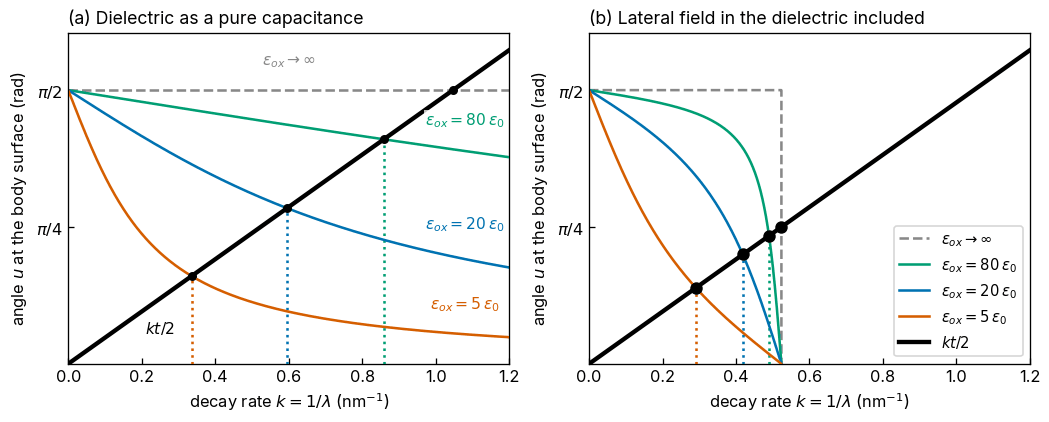

**Black crossings, both panels.** Each fixes the slowest even mode, $\cos(ky)\,e^{-kx}$, of a charge-free body ($t=3$ nm, permittivity $9\,\varepsilon_0$) between two identical gates, each behind 3 nm of dielectric. The black line is the body's phase at its surface; the coloured curves are the phase that the dielectric demands.

**(b), where the coloured curves meet the axis.** Multiply this $k$ by the dielectric thickness $t_{ox}$: the product is a quarter period. The dielectric potential, $\propto\sin(k\,\cdot\,\text{distance from gate})$, then has zero slope at the body. No normal displacement crosses the interface, whatever the finite $\varepsilon_{ox}$, so $u=0$. Every curve must come down here, and the rising line must cross it first. Hence the ceiling on $k$.

**Highest dot in each panel.** In (a) the surface is pinned to the gate potential, since $\cos u=0$. In (b) read $u$ again: the surface keeps $\cos u\approx0.7$ of the mid-plane disturbance, even as $\varepsilon_{ox}\to\infty$.

**(b), vertical grey edge.** A thinner body tilts the black line down, and its crossing slides along this edge at unchanged $k$. A body thicker than $2t_{ox}=6$ nm would meet the grey roof first; the limit would then be the body's own, $k=\pi/t$.